\section*{Question}

\textbf{Where do the period and the Gaussian damping of charge migration come from?}

Suppose a molecule is ionised suddenly and the hole is left in a superposition of two cationic states; I have the X and B states of CO$_2^+$ in mind. I would like to show that the electron density then oscillates with period $h/\Delta E$, where $\Delta E$ is the gap between the states, and that a spread $\sigma$ of the gap over the nuclear positions damps the oscillation as $\exp[-\sigma^2t^2/(2\hbar^2)]$.

Two things bother me. The evolution is unitary, so what is being damped? And an average over fixed geometries treats the nuclei as if they stood still, although the two states exert different forces on them. Can the result be derived in two independent ways, one of which lets the nuclei move, and what does each way assume?

\section*{Answer}

The damped quantity is the interference term of the electron density, after the nuclear coordinate has been integrated out. Route 1 solves the Schr\"odinger equation at fixed geometry and averages over geometries. Route 2 solves the Heisenberg equations with the nuclei moving; it gives the Gaussian as a limit, together with bounds on the departure from it.

\subsection*{Model and conventions}

I work in the frame of a non-rotating molecule, with no field acting after the ionisation at $t=0$. The ion has two orthonormal electronic states $|1\rangle$ and $|2\rangle$ with real wave functions. There is one vibrational coordinate $Q$, with effective mass $M$ and momentum $P$, measured from the equilibrium geometry of the neutral molecule. The electronic wave functions are taken to be independent of $Q$, and nothing couples them. With the projectors $\Pi_j=|j\rangle\langle j|$, the Hamiltonian of the ion is
\begin{equation}
H=\Pi_1H_1+\Pi_2H_2,\qquad H_j=\frac{P^2}{2M}+V_j(Q).
\label{eq:H}
\end{equation}
The gap is taken to be linear in the coordinate,
\begin{equation}
V_2(Q)-V_1(Q)=\Delta E+\kappa Q,
\label{eq:gap}
\end{equation}
where $\Delta E>0$ is the vertical gap at the neutral geometry and $\kappa\neq0$ is the difference of the slopes.

Before the ionisation the nuclei are in the ground state of a harmonic well of angular frequency $\omega$,
\begin{equation}
\chi_0(Q)=(2\pi s^2)^{-1/4}\,e^{-Q^2/(4s^2)},\qquad s^2=\frac{\hbar}{2M\omega}.
\label{eq:chi}
\end{equation}
Thus $s$ is the standard deviation of $|\chi_0|^2$. By sudden ionisation I mean that this nuclear state is carried over unchanged, so that the ion starts in
\begin{equation}
|\Psi(0)\rangle=\bigl(c_1|1\rangle+c_2|2\rangle\bigr)\,\chi_0(Q),\qquad c_1^2+c_2^2=1,
\label{eq:init}
\end{equation}
with real amplitudes that do not depend on $Q$.

The observable is the electron number density $\hat n(\mathbf r)=\sum_i\delta(\mathbf r-\mathbf r_i)$, summed over the electrons of the ion. Its matrix elements are
\begin{equation}
\rho_{jk}(\mathbf r)=\langle j|\hat n(\mathbf r)|k\rangle .
\label{eq:rho}
\end{equation}
The transition density $\rho_{12}=\rho_{21}$ is real. Its integral over space is the number of electrons times $\langle1|2\rangle$, which is zero, so a term proportional to $\rho_{12}$ moves charge without changing the total. I write $\bar n=c_1^2\rho_{11}+c_2^2\rho_{22}$ for the population-weighted density.

\subsection*{Route 1: wave function at fixed geometry, then an average}

\textbf{Propagation.} Drop the nuclear kinetic energy from \eqref{eq:H} for $t>0$. The Schr\"odinger equation then connects no two values of $Q$, and at each $Q$ each electronic state acquires its own phase:
\begin{equation}
|\Psi(t)\rangle=\chi_0(Q)\,|\psi_Q(t)\rangle,\qquad
|\psi_Q(t)\rangle=\sum_{j=1}^{2}c_j\,e^{-iV_j(Q)t/\hbar}\,|j\rangle .
\label{eq:frozen}
\end{equation}
In the expectation value of $\hat n(\mathbf r)$ in $|\psi_Q(t)\rangle$ the phases cancel from the two diagonal terms. The two cross terms are complex conjugates of each other and contain the difference $V_2-V_1$. With \eqref{eq:gap}, the density at a given geometry is
\begin{equation}
n_Q(\mathbf r,t)=\bar n(\mathbf r)+2c_1c_2\,\rho_{12}(\mathbf r)\cos\frac{(\Delta E+\kappa Q)\,t}{\hbar}.
\label{eq:nQ}
\end{equation}
At $Q=0$ this is an undamped oscillation of period $h/\Delta E$. Every other geometry also oscillates without damping, at its own frequency.

\textbf{Distribution of the gap.} The operator $\hat n$ does not act on $Q$, so its expectation value in the full state \eqref{eq:frozen} is
\begin{equation}
n(\mathbf r,t)=\int dQ\,|\chi_0(Q)|^2\,n_Q(\mathbf r,t).
\label{eq:avg}
\end{equation}
The average over geometries is therefore part of the quantum expectation value and needs no separate statistical premise. Change the variable to the deviation of the gap, $\varepsilon=\kappa Q$. By \eqref{eq:chi} its probability density is
\begin{equation}
p(\varepsilon)=\frac{e^{-\varepsilon^2/(2\sigma^2)}}{\sqrt{2\pi\sigma^2}},\qquad
\sigma=|\kappa|\,s=|\kappa|\sqrt{\frac{\hbar}{2M\omega}} .
\label{eq:p}
\end{equation}
Here $\sigma$ is the standard deviation of the gap. Writing the cosine in \eqref{eq:nQ} as the real part of an exponential turns \eqref{eq:avg} into
\begin{equation}
n=\bar n+2c_1c_2\,\rho_{12}\,\mathrm{Re}\bigl[e^{-i\Delta E t/\hbar}\,G(t)\bigr],\qquad
G(t)=\int_{-\infty}^{\infty}d\varepsilon\,p(\varepsilon)\,e^{-i\varepsilon t/\hbar}.
\label{eq:char}
\end{equation}
The envelope $G$ is the Fourier transform of the gap distribution.

\textbf{The integral.} Complete the square in the exponent:
\begin{equation}
-\frac{\varepsilon^2}{2\sigma^2}-\frac{i\varepsilon t}{\hbar}
=-\frac{(\varepsilon+i\sigma^2t/\hbar)^2}{2\sigma^2}-\frac{\sigma^2t^2}{2\hbar^2}.
\end{equation}
The integrand is an entire function that decays at both ends of any horizontal strip, so Cauchy's theorem allows the contour to be shifted until $\varepsilon+i\sigma^2t/\hbar$ is real. The first term then integrates to the normalisation of $p$, and the second gives $G(t)=\exp[-\sigma^2t^2/(2\hbar^2)]$. Hence
\begin{equation}
\boxed{\,n(\mathbf r,t)=\bar n(\mathbf r)+2c_1c_2\,\rho_{12}(\mathbf r)\,
e^{-\sigma^2t^2/(2\hbar^2)}\cos\frac{\Delta E\,t}{\hbar}\,}
\label{eq:result}
\end{equation}

\textbf{Time scales.} Let $T$ be the period of the cosine, which is twice the spacing of the zeros of the interference term. Let $\tau$ be the time at which the envelope has fallen to $1/e$. Then
\begin{equation}
T=\frac{h}{\Delta E},\qquad \tau=\frac{\sqrt2\,\hbar}{\sigma},\qquad
\frac{\tau}{T}=\frac{\Delta E}{\sqrt2\,\pi\sigma}.
\label{eq:times}
\end{equation}
A gap of 1 eV gives $T=4.14$ fs, and a spread of 0.1 eV gives $\tau=9.31$ fs. The amplitudes $c_j$ enter neither time. They set the strength $2|c_1c_2|$ of the interference, which reaches its maximum of 1 for equal populations.

\subsection*{Route 2: equations of motion with moving nuclei}

\textbf{Hamiltonian.} Keep the kinetic energy, and take both surfaces to be harmonic with the curvature of the neutral molecule:
\begin{equation}
V_j(Q)=E_j+\kappa_jQ+\tfrac12M\omega^2Q^2 .
\label{eq:surfaces}
\end{equation}
This satisfies \eqref{eq:gap} with $\Delta E=E_2-E_1$ and $\kappa=\kappa_2-\kappa_1$. Introduce ladder operators with $[a,a^\dagger]=1$ through $Q=s(a+a^\dagger)$ and $P=\hbar(a-a^\dagger)/(2is)$, and define the dimensionless couplings
\begin{equation}
g_j=\frac{\kappa_js}{\hbar\omega},\qquad g=g_2-g_1,\qquad \hat g=g_1\Pi_1+g_2\Pi_2 .
\end{equation}
The Hamiltonian becomes
\begin{equation}
H=E_1\Pi_1+E_2\Pi_2+\hbar\omega\bigl(a^\dagger a+\tfrac12\bigr)+\hbar\omega\,\hat g\,(a+a^\dagger).
\label{eq:Hladder}
\end{equation}
The property of the initial nuclear state that this route uses is $a|\Psi(0)\rangle=0$. It gives $\langle a+a^\dagger\rangle=0$ and $\langle(a+a^\dagger)^2\rangle=1$. The gap operator $\Delta E+\hbar\omega g(a+a^\dagger)$ thus has the initial mean $\Delta E$ and the initial standard deviation $\sigma=\hbar\omega|g|=|\kappa|s$.

\textbf{The operator to follow.} Let $A=|1\rangle\langle2|$. Within the two electronic states the density operator is
\begin{equation}
\hat n=\rho_{11}\Pi_1+\rho_{22}\Pi_2+\rho_{12}\,(A+A^\dagger).
\end{equation}
Both projectors commute with $H$, so the populations and $\hat g$ are constants of the motion. In the Heisenberg picture, with all expectation values taken in the state \eqref{eq:init},
\begin{equation}
n(\mathbf r,t)=\bar n(\mathbf r)+2\rho_{12}(\mathbf r)\,\mathrm{Re}\,C(t),\qquad
C(t)=\langle A(t)\rangle,\qquad C(0)=c_1c_2 .
\label{eq:nC}
\end{equation}

\textbf{Heisenberg equations.} From $HA=H_1A$ and $AH=H_2A$ one has $[H,A]=-(H_2-H_1)A$. From \eqref{eq:Hladder} one has $[H,a]=-\hbar\omega(a+\hat g)$. The rule $\dot O=(i/\hbar)[H,O]$ then gives
\begin{align}
\dot A&=-\frac{i\Delta E}{\hbar}\,A-i\omega g\,\bigl(A\,a+a^\dagger A\bigr),\label{eq:Adot}\\
\dot a&=-i\omega\,(a+\hat g).\label{eq:adot}
\end{align}
In \eqref{eq:Adot} I have put $a$ on the right and $a^\dagger$ on the left. This is allowed because electronic and nuclear operators commute at equal times. Since $\hat g$ is constant, \eqref{eq:adot} integrates to
\begin{equation}
a(t)=e^{-i\omega t}a(0)-\bigl(1-e^{-i\omega t}\bigr)\hat g .
\label{eq:at}
\end{equation}

\textbf{Closing the equation.} Insert \eqref{eq:at} and its adjoint into the expectation value of \eqref{eq:Adot}. The operator $a(0)$ annihilates the ket and $a^\dagger(0)$ annihilates the bra. The definition of $A$ gives $A\hat g=g_2A$ and $\hat gA=g_1A$, and these relations hold for $A(t)$ too, because $\hat g$ commutes with $H$. Therefore
\begin{equation}
\langle A(t)a(t)\rangle=-g_2\bigl(1-e^{-i\omega t}\bigr)C,\qquad
\langle a^\dagger(t)A(t)\rangle=-g_1\bigl(1-e^{i\omega t}\bigr)C .
\end{equation}
Both mixed averages are proportional to $C$ itself. Their sum is $-[(g_1+g_2)(1-\cos\omega t)+ig\sin\omega t]\,C$, so $C$ obeys a single linear equation:
\begin{equation}
\frac{\dot C}{C}=-\frac{i\Delta E}{\hbar}+i\omega\,(g_2^2-g_1^2)(1-\cos\omega t)-\omega g^2\sin\omega t .
\label{eq:ode}
\end{equation}
Integration from $0$ to $t$ gives $C=c_1c_2\,W\,e^{-i\Delta Et/\hbar+i\eta}$, with
\begin{equation}
W(t)=\exp\bigl[-g^2(1-\cos\omega t)\bigr],\qquad
\eta(t)=(g_2^2-g_1^2)(\omega t-\sin\omega t).
\label{eq:Weta}
\end{equation}
By \eqref{eq:nC}, the density for the surfaces \eqref{eq:surfaces} at any $t\ge0$ is
\begin{equation}
n(\mathbf r,t)=\bar n(\mathbf r)+2c_1c_2\,\rho_{12}(\mathbf r)\,W(t)\cos\Bigl[\frac{\Delta E\,t}{\hbar}-\eta(t)\Bigr].
\label{eq:moving}
\end{equation}

\textbf{The limit of slow nuclei.} Let $M\to\infty$ with $s$, $\kappa_j$, $E_j$ and $t$ fixed. Then $\omega=\hbar/(2Ms^2)\to0$ while $\sigma$ stays the same, and
\begin{align}
-\ln W&=\frac{\sigma^2}{\hbar^2}\,\frac{1-\cos\omega t}{\omega^2}\;\longrightarrow\;\frac{\sigma^2t^2}{2\hbar^2},\\
\eta&=\frac{(\kappa_2^2-\kappa_1^2)\,s^2}{\hbar^2}\,\frac{\omega t-\sin\omega t}{\omega^2}\;\longrightarrow\;0 .
\end{align}
Equation \eqref{eq:moving} goes over into \eqref{eq:result}, with the same period and the same Gaussian. No distribution of geometries was integrated over on the way.

\subsection*{What each route assumes}

\textbf{Premises common to both.} There are two uncoupled electronic states and no field, which keeps the populations constant. The quantities $\rho_{jk}$ and $c_j$ do not depend on $Q$, which lets the interference term factorise into a function of position and a function of time. The gap is linear in $Q$, and the nuclei start in the harmonic ground state.

Both routes also start from the pure state \eqref{eq:init} of the ion, and this is a premise about the departed electron. Suppose instead that channel $j$ leaves that electron in a normalised state $|u_j\rangle$, which no longer interacts with the ion. The cross term of any observable of the ion then carries the constant factor $\langle u_1|u_2\rangle$. Writing $c_1c_2\langle u_1|u_2\rangle=Ke^{i\varphi}$ with $K\ge0$, one replaces $c_1c_2$ by $K$ and subtracts $\varphi$ from the argument of the cosine. The times $T$ and $\tau$ are unchanged, but orthogonal states $|u_j\rangle$ give $K=0$ and no oscillation.

\textbf{Route 1 assumes frozen nuclei.} It drops the kinetic energy during the propagation and supplies no estimate of the resulting error. In return it uses the difference of the two surfaces and nothing else about them, so they may be anharmonic or repulsive.

Equation \eqref{eq:char} holds for any distribution of the gap. The Gaussian form of $G$ comes from the Gaussian form of $p$, which here follows from \eqref{eq:gap} and \eqref{eq:chi} together. The value of $\sigma$ does not fix the shape. For example, a gap spread uniformly over $|\varepsilon|\le\sqrt3\,\sigma$ has the same standard deviation, but gives
\begin{equation}
G_{\mathrm{uniform}}(t)=\frac{\sin(\sqrt3\,\sigma t/\hbar)}{\sqrt3\,\sigma t/\hbar},
\end{equation}
which agrees with the Gaussian through order $t^2$ and later changes sign.

\textbf{Route 2 assumes harmonic surfaces of equal curvature.} That premise makes \eqref{eq:adot} linear, and the vibrational ground state then closes the equation for $C$. In return the nuclei move, and the error of freezing them can be bounded within this model.

For $x\ge0$, integrating $0\le1-\cos x\le x^2/2$ once gives $0\le x-\sin x\le x^3/6$. Integrating again gives $0\le x^2/2-1+\cos x\le x^4/24$. Put $x=\omega t$ and note that the Gaussian is $G=\exp(-g^2x^2/2)$. Then \eqref{eq:Weta} yields
\begin{equation}
0\le\ln\frac{W}{G}\le\frac{g^2(\omega t)^4}{24},\qquad
|\eta|\le\frac{|g_2^2-g_1^2|\,(\omega t)^3}{6}.
\end{equation}
Both bounds grow with $t$, and $\omega\tau=\sqrt2/|g|$. Throughout $0\le t\le\tau$, therefore,
\begin{equation}
0\le\ln\frac{W}{G}\le\frac{1}{6g^2},\qquad
|\eta|\le\frac{\sqrt2\,|g_1+g_2|}{3g^2}.
\label{eq:bounds}
\end{equation}
So \eqref{eq:result} describes the decay down to $1/e$ if $g^2\gg1$, that is $\sigma\gg\hbar\omega$, and $g^2\gg|g_1+g_2|$. The first condition controls the envelope and the second controls the phase.

Equation \eqref{eq:Weta} also has two consequences that route 1 misses. The envelope has the minimum $W_{\min}=e^{-2g^2}$ at $t=\pi/\omega$, so for $g^2<1/2$ it does not fall to $1/e$ at all. And it returns to 1 after one vibrational period $2\pi/\omega$.

\textbf{Several modes.} Let there be independent modes $\nu$, each satisfying the premises above. In route 1 the deviation of the gap is a sum of independent Gaussian variables, so \eqref{eq:result} holds with $\sigma^2=\sum_\nu\kappa_\nu^2s_\nu^2$. In route 2 each mode adds its own terms to \eqref{eq:ode}, so the factors $W_\nu$ multiply and the phases $\eta_\nu$ add. The limit of slow nuclei gives the same $\sigma^2$. A full return of the envelope now requires $\omega_\nu t$ to be a multiple of $2\pi$ for every mode with $\kappa_\nu\neq0$.

\subsection*{What is being damped}

Under \eqref{eq:H} the state is $\sum_jc_j|j\rangle\chi_j(t)$, with $\chi_j(t)=e^{-iH_jt/\hbar}\chi_0$. Hence $C=c_1c_2\langle\chi_1|\chi_2\rangle$, and $W$ is the modulus of the overlap of two nuclear wave packets. Unitarity preserves the norm of each packet, but it does not preserve their overlap, because they evolve under different Hamiltonians. The reduced electronic density matrix $\varrho$ has diagonal elements $c_j^2$ and off-diagonal elements of modulus $|c_1c_2|W$, so its purity is
\begin{equation}
\mathrm{Tr}\,\varrho^2=1-2c_1^2c_2^2\,(1-W^2).
\end{equation}
The total state stays pure, and the damping is the growth of entanglement between electrons and nuclei.

Equation \eqref{eq:at} shows how the packets separate. On surface $j$ the mean position is $-2sg_j(1-\cos\omega t)$ and the mean momentum is $-(\hbar g_j/s)\sin\omega t$. In terms of the differences $\delta Q$ and $\delta P$ between the two packets,
\begin{equation}
-\ln W=\frac{\delta Q^2}{8s^2}+\frac{s^2\,\delta P^2}{2\hbar^2}.
\end{equation}
The position term starts at order $t^4$. The momentum term starts at order $t^2$, with $\delta P\simeq-\kappa t$, and its leading part is $\sigma^2t^2/(2\hbar^2)$. Route 1 does contain the different forces: the relative phase $e^{-i\kappa Qt/\hbar}$ in \eqref{eq:frozen} is a momentum shift by $-\kappa t$. What it omits is the motion of the packets: it has $\delta Q=0$, $\delta P=-\kappa t$ and $\eta=0$ at all times, in place of $\delta Q=-2sg(1-\cos\omega t)$, $\delta P=-(\kappa/\omega)\sin\omega t$ and the phase $\eta$ of \eqref{eq:Weta}.

To see the motion of the hole, take the neutral molecule to be a single determinant with density $n_0$. Let $|j\rangle$ arise by removing an electron from the real orbital $\phi_j$, with the same spin for both $j$ and with the other orbitals frozen. The fermion anticommutation rules give $\rho_{jk}=n_0\delta_{jk}-\phi_j\phi_k$, so \eqref{eq:result} becomes
\begin{equation}
n_0-n=c_1^2\phi_1^2+c_2^2\phi_2^2+2c_1c_2\,\phi_1\phi_2\,G(t)\cos\frac{\Delta E\,t}{\hbar}.
\end{equation}
For $c_1=c_2$ and $T\ll\tau$, the hole density starts as $(\phi_1+\phi_2)^2/2$ and is close to $(\phi_1-\phi_2)^2/2$ at $t=T/2$. One passage of the hole thus takes half a period. As $G$ decays, the hole density settles to $(\phi_1^2+\phi_2^2)/2$.

\subsection*{Numbers for a model of the CO$_2^+$ type}

Take a symmetric linear triatomic ion whose states 1 and 2 are labelled X and B. Let $Q$ be the common extension of both bonds, with the central atom at rest. Each end atom has the mass $m=16$ amu and moves by $Q$, so $M=2m$.

I assume a vertical gap $\Delta E=4$ eV, a vibrational quantum $\hbar\omega=0.15$ eV and a slope $\kappa_1=-3$ eV/\AA{} for X. For B I assume either $\kappa_2=-15$ eV/\AA{} (case a) or $\kappa_2=-5$ eV/\AA{} (case b). The results belong to this model and are not data for CO$_2^+$.

In both cases the width of the nuclear distribution is $s=0.0209$ \AA{}, the migration period is $T=1.03$ fs, and the vibrational period is $2\pi/\omega=27.6$ fs. Equations \eqref{eq:p}, \eqref{eq:times} and \eqref{eq:Weta} give the following.

\begin{center}
\begin{tabular}{lcc}
\hline
 & case a & case b \\
\hline
$\sigma$ (eV) & 0.250 & 0.0417 \\
$|g|=\sigma/(\hbar\omega)$ & 1.67 & 0.278 \\
$\tau$ (fs) & 3.72 & 22.3 \\
$\tau/T$ & 3.60 & 21.6 \\
$G(\tau)$, frozen nuclei & 0.368 & 0.368 \\
$W(\tau)$, moving nuclei & 0.390 & 0.952 \\
$\eta(\tau)$ (rad) & 0.409 & 1.863 \\
$W_{\min}$ & 0.004 & 0.857 \\
\hline
\end{tabular}
\end{center}

In case a, $\ln(W/G)=0.0584$ at $t=\tau$, within the bound 0.0598 from \eqref{eq:bounds}. The phase shift is within its bound of 0.424 rad and amounts to 0.065 of a cycle. Up to $\tau$, the two routes therefore agree to within a tenth in the envelope and a tenth of a cycle in the phase.

In case b, $g^2<1/2$ and $\tau$ exceeds half a vibrational period. The frozen-nuclei formula predicts a fall to $1/e$ after 22.3 fs, whereas with moving nuclei the envelope stays at or above 0.857. For these more nearly parallel surfaces the Gaussian gives the initial curvature of the envelope, and $\tau$ is not a decay time.

How closely does the envelope with moving nuclei follow the frozen-nuclei Gaussian? The plot shows $W$ for $\hbar\omega=0.15$ eV in case a ($|g|=1.67$) and case b ($|g|=0.278$) against $t/\tau$, with each case's own $\tau$, so that $G$ is the same curve for both. In case a, $W$ stays just above $G$ and crosses $1/e$ shortly after $t=\tau$, whereas in case b it leaves the Gaussian early and oscillates between 0.857 and 1 with the vibrational period, which is $1.24\,\tau$.

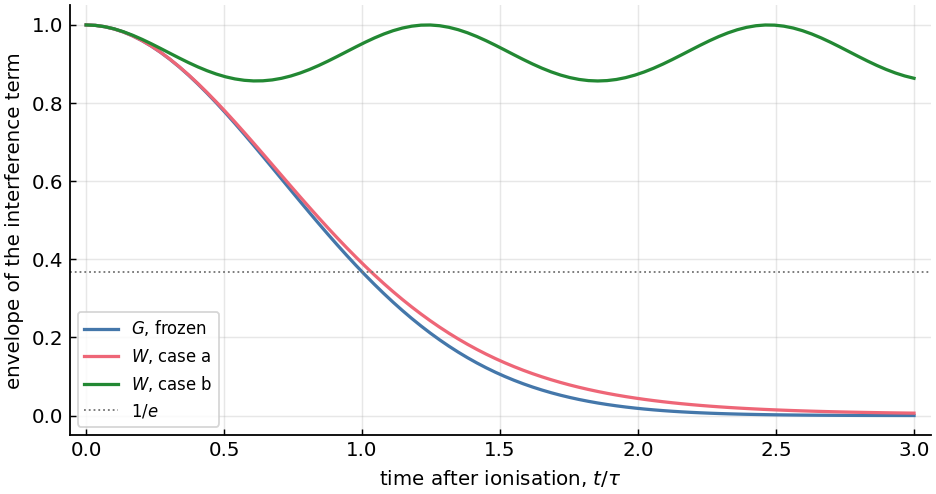

